# Critical misfit strain from stress and energy data

## Model

A model film stands for BiFeO₃, with a rhombohedral-like phase 1 and a tetragonal-like phase 2. Premises:

- The film is homogeneous, single-phase and coherent with its substrate, at fixed temperature. Surface and interface energies are omitted.
- The in-plane strain $e$ is equibiaxial, positive in tension and measured from one reference lattice parameter. Strains subtract linearly; energies are per reference volume.
- The top surface is traction-free. Both phases are linearly elastic and isotropic in the plane, with a common biaxial modulus $M>0$.

Phase $i$ has energy density $g_i$ at its stress-free strain $e_i$. Each of the two in-plane stress components is $\sigma_i=M(e-e_i)$. Both do work, so $df_i=2\sigma_i\,de$ and

$$f_i=g_i+M(e-e_i)^2 .$$

With $\Delta g=g_2-g_1$,

$$f_2-f_1=\Delta g-M(e_2-e_1)(2e-e_1-e_2). \qquad (1)$$

For $e_1\ne e_2$ this vanishes at the critical strain

$$e^*=\frac{e_1+e_2}{2}+\frac{\Delta g}{2M(e_2-e_1)}. \qquad (2)$$

## Problem

The YAlO₃ substrate is modelled as a square lattice imposing an assumed strain $e_s$ = -6.5 %. A second strain is $e_0$ = -2.0 %. The following data, made for this exercise, imitate a rounded total-energy calculation.

| Datum | Quantity | Value |
|---|---|---|
| $A$ | $\sigma_1(e_0)$ | −3.6 GPa |
| $B$ | $\sigma_1(e_s)$ | −12.2 GPa |
| $C$ | $\sigma_2(e_s)$ | 1.1 GPa |
| $D$ | $f_2(e_s)-f_1(e_s)$ | −520 MJ/m³ |

Errors are independent, with standard uncertainties $u_\sigma$ = 0.2 GPa per stress and $u_D$ = 20 MJ/m³. The imposed strains carry no error. Find $M$, $e_1$, $e_2$, $\Delta g$ and $e^*$ with their uncertainties.

## Inversion

Put $L=e_0-e_s$. The two stresses of phase 1 fix the modulus; the stress law and the energy difference then give

$$M=\frac{A-B}{L},\qquad e_1=e_s-\frac BM,\qquad e_2=e_s-\frac CM,\qquad \Delta g=D+\frac{B^2-C^2}{M}.$$

Define $S=C-B=M(e_1-e_2)$. By (1), $f_2-f_1$ is a straight line of slope $2S$ that takes the value $D$ at $e_s$. Hence (2) becomes

$$e^*=e_s-\frac{D}{2S}. \qquad (3)$$

The datum $A$ enters all four parameters but cancels from $e^*$.

## Error propagation

Work to first order in the errors. With $\delta M=(\delta A-\delta B)/L$,

$$\delta e_1=\frac{B\,\delta A-A\,\delta B}{M^2L},\qquad \delta e_2=-\frac{\delta C}{M}+\frac{C\,\delta M}{M^2},$$

$$\delta\Delta g=\delta D+\frac{2(B\,\delta B-C\,\delta C)}{M}-K(\delta A-\delta B),\qquad K=\frac{B^2-C^2}{M^2L},$$

$$\delta e^*=-\frac{\delta D}{2S}+\frac{D(\delta C-\delta B)}{2S^2}.$$

Collect the coefficient of each independent datum and add in quadrature:

$$u(M)=\frac{\sqrt2\,u_\sigma}{L},\qquad u(e_1)=\frac{u_\sigma\sqrt{A^2+B^2}}{M^2L},\qquad u(e_2)=\frac{u_\sigma}{M}\sqrt{1+\frac{2C^2}{(A-B)^2}},$$

$$u(\Delta g)^2=u_D^2+u_\sigma^2\left[K^2+\left(K+\frac{2B}{M}\right)^2+\frac{4C^2}{M^2}\right],$$

$$u(e^*)^2=\frac{u_D^2}{4S^2}+\frac{D^2u_\sigma^2}{2S^4}. \qquad (4)$$

## Results for the model

| Quantity | Value | Standard uncertainty |
|---|---|---|
| $M$ (GPa) | 191 | 6 |
| $e_1$ (%) | -0.12 | 0.15 |
| $e_2$ (%) | -7.08 | 0.11 |
| $\Delta g$ (MJ/m³) | 252 | 28 |
| $e^*$ (%) | -4.55 | 0.09 |

- Since $\Delta g>0$, phase 1 has the lower stress-free energy, and $e^*$ lies 0.95 percentage points from the midpoint $(e_1+e_2)/2$, towards $e_2$.
- Since $S>0$, phase 2 has the lower energy for $e<e^*$. The substrate strain lies 1.95 percentage points below $e^*$, or 23 standard uncertainties, so the tetragonal-like film is favoured.

The energy densities of the two phases are compared as functions of the strain $e$, both measured from $g_1$, with $M$, $e_1$, $e_2$ and $\Delta g$ fixed at the tabulated values. The minimum of phase 2 lies 252 MJ/m³ above that of phase 1, but the parabolas cross at $e^*$ = -4.55 %, and under stronger compression phase 2 has the lower energy. At the substrate strain $e_s$ it is lower by $|D|$ = 520 MJ/m³.

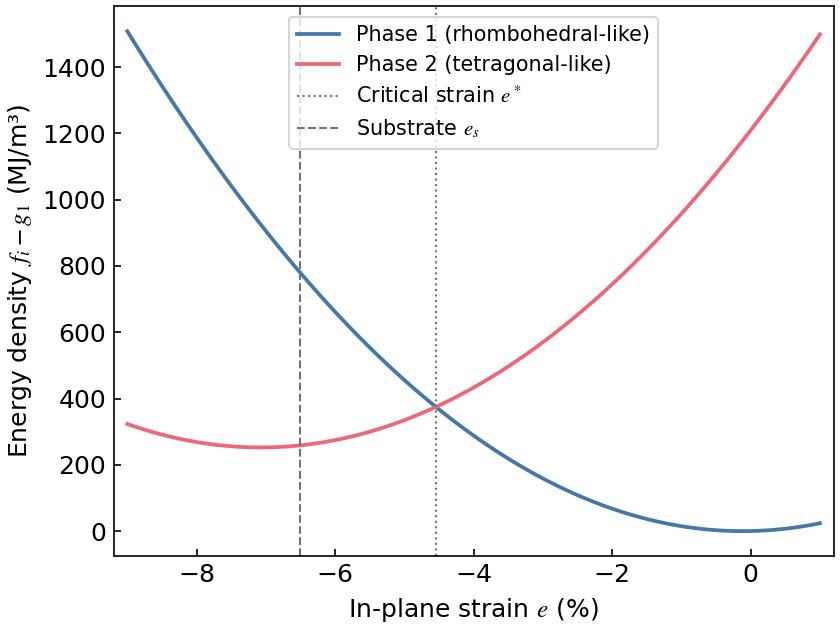

- The energy datum supplies 77 % of the variance (4). Halving $u_D$ therefore gains more than halving $u_\sigma$.
- The four parameters share data, so their errors are correlated. Propagating them through (2) as if independent would overstate $u(e^*)$, giving 0.15 instead of 0.09 percentage points.